SPIN-ORBIT SPLITTING OF ORBITAL TRIPLETS BY FICTITIOUS ANGULAR MOMENTUM

1. Premises and conventions

An ion with an open d shell sits at a site of symmetry O_h, with the nuclei fixed. All its states are even, so we drop the parity label and use the rotation group O and its double group. The axes x, y, z are the fourfold axes, and angular momenta are in units of ħ. We take one term of spin S ≥ 1 whose orbital part is a triplet, T₁ or T₂, and diagonalise within its 3(2S+1) states the perturbation

    H = λ L·S + μ_B B·(kL + 2S).    (1)

Here μ_B is the Bohr magneton, B the magnetic field and k an orbital reduction factor. The spin g factor is set to 2, and any reduction of the spin-orbit coupling is included in λ. We abbreviate σ = S(S+1).

Our three cases are the high-spin terms ³T₁ of d², ⁴T₁ of d⁷ and ⁵T₂ of d⁶. Their λ follows from the one-electron coupling ζ Σ L(i)·s(i), with ζ > 0. By the Wigner–Eckart theorem for spin, the states with M_S = S suffice to fix it. In these states Σ L(i)s_z(i) equals L/2 for fewer than five electrons, since all spins are up. It equals −L/2 for more than five, since the five up-spin electrons carry no net orbital momentum. Hence λ = ζ/(2S) for d², and λ = −ζ/(2S) for d⁶ and d⁷.

Spin-orbit levels carry Bethe labels, defined by the characters below. C₃ is a rotation by 2π/3, C₄ by π/2, C₂ by π about a fourfold axis and C₂′ by π about a face diagonal.

                1    8C₃   3C₂   6C₄   6C₂′
    Γ₁          1     1     1     1     1
    Γ₂          1     1     1    −1    −1
    Γ₃          2    −1     2     0     0
    Γ₄ = T₁     3     0    −1     1    −1
    Γ₅ = T₂     3     0    −1    −1     1
    Γ₆          2     1     0    √2     0
    Γ₇          2     1     0   −√2     0
    Γ₈          4    −1     0     0     0

An extra rotation by 2π changes the sign of the spinor characters Γ₆ to Γ₈ and leaves the others unchanged. For two representations of the same kind, a multiplicity is therefore the sum of the products of their characters, weighted by the class sizes and divided by 24. An angular momentum j has, for a rotation by ω, the character

    χ_j(ω) = sin[(j + 1/2)ω] / sin(ω/2).    (2)

2. The result

Within the triplet,

    L = −α l,    (3)

where α is a real number and l is a fictitious angular momentum with quantum number 1. At B = 0 we have H = −αλ l·S. For αλ ≠ 0 the term splits into three levels J′ = S+1, S, S−1, each of degeneracy 2J′+1, at

    E(J′) = −(αλ/2)[J′(J′+1) − 2 − σ].    (4)

To first order in B, a level with J′ > 0 splits into states shifted by g μ_B B M, with M = −J′, …, J′ and

    g = 2 − (2 + αk)w,
    w = [J′(J′+1) + 2 − σ] / [2J′(J′+1)].    (5)

The constant α is 1 for T₂ from a D term, 3/2 for T₁ from an F term and −1 for T₁ from a P term. The table lists the levels of each term from the lowest upward, for α > 0 and the signs of λ found above.

    Term   J′    Energy    Symmetry     g
    ³T₁    2     −αλ       Γ₃+Γ₅        1 − αk/2
           1     αλ        Γ₄           1 − αk/2
           0     2αλ       Γ₁           no linear shift
    ⁴T₁    1/2   5αλ/2     Γ₆           10/3 + 2αk/3
           3/2   αλ        Γ₈           22/15 − 4αk/15
           5/2   −3αλ/2    Γ₇+Γ₈        6/5 − 2αk/5
    ⁵T₂    1     3λ        Γ₅           3 + k/2
           2     λ         Γ₃+Γ₄        5/3 − k/6
           3     −2λ       Γ₁+Γ₄+Γ₅     4/3 − k/3

For α = 3/2 and k = 1 the lowest doublet of ⁴T₁ has g = 13/3 ≈ 4.33.

3. Route 1: symmetry and angular momentum coupling

Step 1. L is proportional to l.

Choose a real basis |x⟩, |y⟩, |z⟩ that transforms like x, y, z for T₁ and like yz, zx, xy for T₂. With ε the Levi-Civita symbol, define

    ⟨a|l_c|b⟩ = −i ε_abc.    (6)

These are the angular momentum matrices of three p functions. They obey [l_x, l_y] = i l_z and its cyclic partners, they have l² = 2, and on a T₁ basis they transform as T₁. The rotation matrices of the T₂ basis are those of T₁ multiplied by the sign Γ₂. This sign enters a matrix element twice and cancels, so l transforms as T₁ on that basis too.

The operator L also transforms as T₁. Both T₁×T₁ and T₂×T₂ have the characters (9, 0, 1, 1, 1), which reduce to Γ₁+Γ₃+Γ₄+Γ₅. Since T₁ = Γ₄ occurs once, the Wigner–Eckart theorem for O allows a single reduced matrix element. Thus L is a multiple of l within the triplet, which is (3). Both operators are Hermitian, so α is real.

Step 2. One matrix element fixes α.

The state |x⟩ + i|y⟩ has l_z = 1, so α is minus the mean value of L_z in it. The matrices of L in a free-ion term are fixed by its orbital quantum number, and we may represent the term by spherical harmonics of that degree. The high-spin terms are D for d⁶, and F and P for d² and d⁷.

For D, the combination is yz + izx = iz(x − iy). It has L_z = −1, so α = 1.

For P, the combination x + iy has L_z = 1, so α = −1.

For F, the T₁ triplet consists of the harmonic polynomial f_x = x(5x² − 3r²) and its cyclic partners. On the unit sphere, in polar angles,

    f_x + i f_y = (5/4) sin³θ exp(−3iφ) − (3/4) sinθ (5cos²θ − 1) exp(iφ).    (7)

The squared moduli of the two parts, integrated over cosθ, are 10/7 and 6/7. The state therefore has weight 5/8 at L_z = −3 and weight 3/8 at L_z = 1. The mean is −15/8 + 3/8 = −3/2, so α = 3/2.

The cubic field can mix the two T₁ triplets into cosη |F⟩ + sinη |P⟩. Since L has no matrix elements between F and P,

    α = (3/2)cos²η − sin²η.    (8)

Step 3. Energies.

The operators l and S commute, so J′ = l + S is an angular momentum. By the addition theorem its quantum number takes each of the values S+1, S and S−1 once. Squaring gives

    l·S = [J′(J′+1) − 2 − σ]/2.

Multiplication by −αλ gives (4). Successive levels differ by E(J′) − E(J′−1) = −αλJ′. The largest J′ is therefore lowest for αλ > 0, and the smallest is lowest for αλ < 0.

Step 4. Symmetry labels.

A rotation of O by ω about the axis n acts on a T₁ basis as exp(−iω n·l) and on the spin as exp(−iω n·S). On the product it acts as exp(−iω n·J′), so a level of a T₁ term has the characters (2) with j = J′.

For J′ = 0, 1/2, 1 and 3/2 these are the rows Γ₁, Γ₆, Γ₄ and Γ₈. The larger values reduce as follows:

    J′ = 2:     (5, −1, 1, −1, 1)      Γ₃+Γ₅
    J′ = 5/2:   (6, 0, 0, −√2, 0)      Γ₇+Γ₈
    J′ = 3:     (7, 1, −1, −1, −1)     Γ₂+Γ₄+Γ₅

For a T₂ term every character is multiplied by that of Γ₂. This exchanges Γ₁ with Γ₂ and Γ₄ with Γ₅, and leaves Γ₃ unchanged. All the labels of section 2 follow.

Step 5. The g factors.

By (3), the Zeeman operator is μ_B B·(2S − αk l). The projection theorem replaces l, within one level, by wJ′ with w = ⟨l·J′⟩/[J′(J′+1)]. Squaring S = J′ − l gives

    l·J′ = [J′(J′+1) + 2 − σ]/2,

which is the w of (5). The spin is replaced by (1 − w)J′. The Zeeman operator becomes g μ_B B·J′ with g = 2(1 − w) − αkw, which is (5).

The lowest levels of ³T₁, ⁴T₁ and ⁵T₂ have w = 1/2, −2/3 and −1/2. Their g factors are 1 − αk/2, 10/3 + 2αk/3 and, with α = 1, 3 + k/2.

4. Route 2: explicit orbitals and the secular equation

Step 1. One-electron matrix elements.

Take d orbitals with a common radial function. The t₂ orbitals are t_x = √3 yz, t_y = √3 zx and t_z = √3 xy. The e orbitals are spanned by v_z = (√3/2)(x² − y²) and its cyclic partners v_x and v_y. All six functions have the same norm, which we scale to 1. Since v_x + v_y + v_z = 0, two different v functions have overlap −1/2.

Applying L_z = −i(x ∂/∂y − y ∂/∂x) gives

    L_z t_x = −i t_y,      L_z t_y = i t_x,
    L_z t_z = −2i v_z,     L_z v_z = 2i t_z,
    L_z v_x = −i t_z,      L_z v_y = −i t_z.    (9)

On this route we define α by ⟨x|L_z|y⟩ = iα. In ⁵T₂ of d⁶ the five up-spin electrons form an orbital singlet and the sixth electron occupies t_x, t_y or t_z. From (9), ⟨t_x|L_z|t_y⟩ = i, so α = 1. Apart from this element and its conjugate, L_z vanishes within t₂.

Step 2. Two-electron matrix elements.

Write [f g] for the normalised Slater determinant of orbitals f and g with parallel spins. The spin triplets of d² span T₁ from t₂², T₁+T₂ from t₂e, and Γ₂ from e². Define

    A_z = [t_x t_y],    C_z = [v_z t_z],

with x and y partners by cyclic permutation. Both states are unchanged by C₄ about z, which among these representations singles out the z member of T₁. So A and C are the two T₁ triplets. They also describe the two down-spin electrons of d⁷.

Letting L_z act on each orbital in turn gives

    L_z A_y = i A_x − 2i [v_z t_x],
    L_z C_y = i A_x + i [v_y t_x],
    L_z A_z = L_z C_z = 0.

With the overlap −1/2, the elements ⟨x|L_z|y⟩ are i between A and A, i between A and C in either order, and −i/2 between C and C. Diagonal elements of L_z vanish because the functions are real. For a triplet pA + qC with real p, q and p² + q² = 1, we get

    α = p² + 2pq − q²/2.    (10)

This quadratic form has the eigenvalue 3/2 for (p, q) = (2, 1)/√5 and the eigenvalue −1 for (1, −2)/√5. Because L does not connect F with P, these eigenvectors are the triplets of the two free-ion terms. A P term has |L_z| ≤ 1, so 3/2 belongs to F and −1 to P.

Step 3. Blocks of the Hamiltonian.

Cyclic permutation of the axes gives L_x and L_y from L_z, so ⟨a|L_c|b⟩ = iα ε_abc in all three cases. This is (3), obtained element by element. In the basis |±1⟩ = ∓(|x⟩ ± i|y⟩)/√2, |0⟩ = |z⟩ it reads

    L_z|m⟩ = −αm|m⟩,    L_±|m⟩ = −α√2 |m±1⟩,    (11)

where L_± = L_x ± iL_y and a ket with |m| > 1 is zero.

Put B along z and write L·S = L_zS_z + (L₊S₋ + L₋S₊)/2. Then H conserves M = m + M_S. Its Zeeman part is diagonal and equals μ_B B[2M − (2 + αk)m]. Write the energy as

    E = 2μ_B B M − αλν,    h = (2 + αk)μ_B B/(αλ).    (12)

On the states |m, M_S⟩ = |1, M−1⟩, |0, M⟩, |−1, M+1⟩, the number ν is an eigenvalue of

    | M − 1 + h     β₋      0           |
    | β₋            0       β₊          |
    | 0             β₊      −M − 1 − h  |

The spin ladder elements give β_±² = [σ − M(M ± 1)]/2. Hence β₋² + β₊² = σ − M² and β₋² − β₊² = M. The secular determinant is

    ν[(ν + 1)² − (M + h)²] − (σ − M²)(ν + 1) − M(M + h).

The terms in M² cancel, and the secular equation becomes

    (ν + 1)(ν − S)(ν + S + 1) − (2ν + 1)Mh − νh² = 0.    (13)

Step 4. Energies and degeneracies.

At h = 0 the roots are S, −1 and −S−1, whatever the value of M. All three states of a block exist for |M| ≤ S−1.

For M = ±S one state is missing and its coupling β vanishes. Its factor ν + S + 1 ± h splits off the determinant and is discarded, which leaves the roots that start from S and −1. For M = ±(S+1) the block is a single state with ν = S ± h.

Counting the blocks, ν = S occurs 2S+3 times, ν = −1 occurs 2S+1 times and ν = −S−1 occurs 2S−1 times. Label each level by its largest M and call that number J′. The three levels have J′ = S+1, S and S−1, and in each case ν = [J′(J′+1) − 2 − σ]/2. With E = −αλν this is (4).

Step 5. The g factors.

Let N(ν) = (ν + 1)(ν − S)(ν + S + 1). Its roots are distinct, so we may differentiate (13) implicitly at h = 0:

    dν/dh = M(2ν + 1)/N′(ν).

At the roots S, −1 and −S−1, the derivative N′ equals (S+1)(2S+1), −σ and S(2S+1). Thus dν/dh = Mw with

    w = 1/(S+1),    1/σ,    −1/S    (14)

for J′ = S+1, S and S−1. The single-state blocks have slope ±1, in agreement with the first value. For J′ > 0 these are the values of w in (5). Inserting ν = ν(0) + Mwh in (12) gives the shift μ_B B M[2 − (2 + αk)w], which completes (5).

Step 6. Symmetry labels.

At B = 0 the Hamiltonian commutes with the double group, so the levels share out the irreducible parts of the product of the orbital and spin representations. C₄ about z multiplies the states of block M by exp(−iMπ/2) in a T₁ term and by minus that in a T₂ term. A level has one state in each block with |M| ≤ J′, so its C₄ character is the sum of these factors.

For ³T₁ the product has characters (9, 0, 1, 1, 1) and equals Γ₁+Γ₃+Γ₄+Γ₅. The single state is Γ₁. The threefold level has C₄ character 1 and is Γ₄. The fivefold level takes the remainder, Γ₃+Γ₅.

For ⁴T₁ the product has characters (12, 0, 0, 0, 0) and equals Γ₆+Γ₇+2Γ₈. The doublet has C₄ character √2 and is Γ₆. The dimensions then force Γ₈ on the fourfold level and Γ₇+Γ₈ on the sixfold level.

For ⁵T₂ the product has characters (15, 0, −1, 1, 1) and equals Γ₁+Γ₃+2Γ₄+2Γ₅. The threefold level has C₄ character −1 and is Γ₅, since Γ₄ and Γ₁+Γ₃ both give 1. The fivefold level needs Γ₃ and a triplet, and its C₄ character 1 selects Γ₃+Γ₄. The sevenfold level takes Γ₁+Γ₄+Γ₅.

5. Worked model: a d² impurity in an oxide

Consider a V³⁺ (d²) impurity on an octahedral cation site of a model memory oxide. Let an e orbital lie Δ above a t₂ orbital, and let the free-ion P term lie W above F, with Δ and W positive. The P triplet is (A − 2C)/√5. Up to a constant, the Hamiltonian without (1) is therefore, in the basis A, C,

    | W/5        −2W/5      |
    | −2W/5      Δ + 4W/5   |

Its lower eigenvector is (p, q) = (cosγ, sinγ). Together with (10) this gives

    tan 2γ = 4W/(5Δ + 3W),
    α = 1/4 + (3/4)cos 2γ + sin 2γ,    (15)

with 0 < γ < π/4. As Δ/W grows from zero to infinity, tan 2γ falls from 4/3 to 0 and α falls from 3/2 to 1. The lower ³T₁ term thus has α > 0, as the level order of section 2 requires.

We assume the model parameters Δ = 2 eV, W = 1.2 eV, ζ = 20 meV and k = 0.9. Then γ = 0.170 rad and α = 1.29. The P weight is sin²η = (cosγ − 2 sinγ)²/5 = 0.0840, and (8) returns the same α.

With λ = ζ/2 = 10 meV, the lowest level of the model term is J′ = 2 (Γ₃+Γ₅), with g = 1 − αk/2 = 0.419. The level J′ = 1 (Γ₄) lies 2αλ = 25.8 meV above it and has the same g. The level J′ = 0 (Γ₁) lies 3αλ = 38.7 meV above the lowest level.

The energies of the five states of the lowest level, J′ = 2, are plotted from (12) and (13) against a field along z, for α = 1.29, λ = 10 meV and k = 0.9. They fan out from −αλ with the slopes g μ_B M of (5), but only the states M = ±2 stay linear, while the others mix with the higher levels and bend downward. The state M = −1 thus falls away from its first-order line, also drawn, and crosses below M = −2 near 81 T.

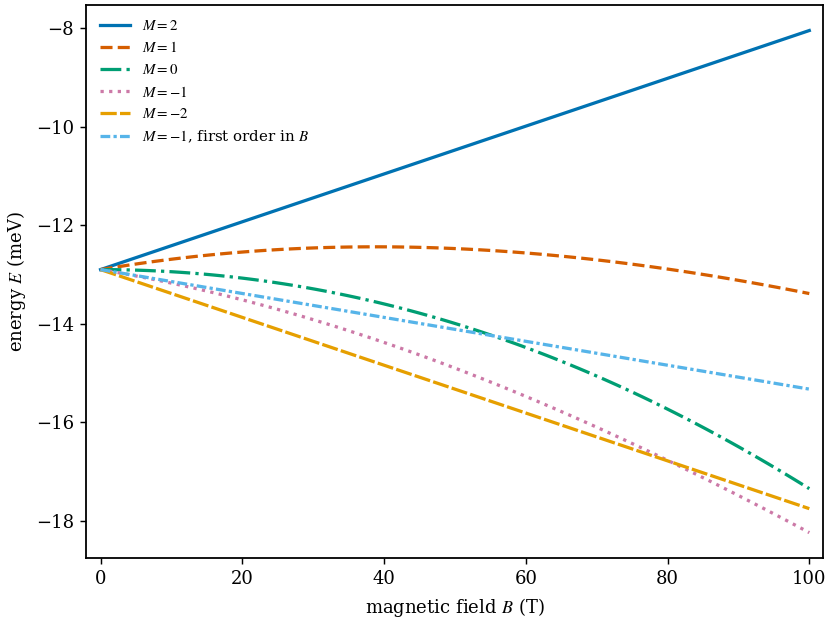

6. What each route assumes

Both routes assume cubic symmetry with fixed nuclei, a well-defined spin S and the perturbation (1). Both drop its matrix elements to other terms, so (4) is of first order in λ. Equation (5) describes the slope of the energies at B = 0. Where a level contains inequivalent representations, such as Γ₃+Γ₅ or Γ₇+Γ₈, their common energy follows from these premises and is not required by the double group.

Route 1 uses the Wigner–Eckart theorem with the single occurrence of T₁ in the square of the triplet, the addition theorem and the projection theorem. Apart from step 2 it needs no form of the wave functions, so it holds for any cubic orbital triplet with α as a parameter. If the spin-orbit and Zeeman terms contain two different orbital operators of T₁ symmetry, each is still a multiple of l, and k absorbs the ratio of the two constants. Step 2 adds the premise that the triplet is built from free-ion D, F or P terms, and it leaves the angle η as an input. Since the Zeeman operator comes out as g μ_B B·J′, this route gives the same g for every direction of B.

Route 2 assumes determinants of pure d orbitals with one radial function, in the high-spin states of d², d⁶ or d⁷. It puts B along a fourfold axis. It needs the spin ladder elements and, for the labels, the character table. It uses neither the point-group Wigner–Eckart theorem nor the addition and projection theorems: the proportionality (3) is computed, and J′ is a label found by counting roots. Its secular equation (13) holds for any h within the term, so it also covers fields at which the Zeeman energy is comparable with αλ.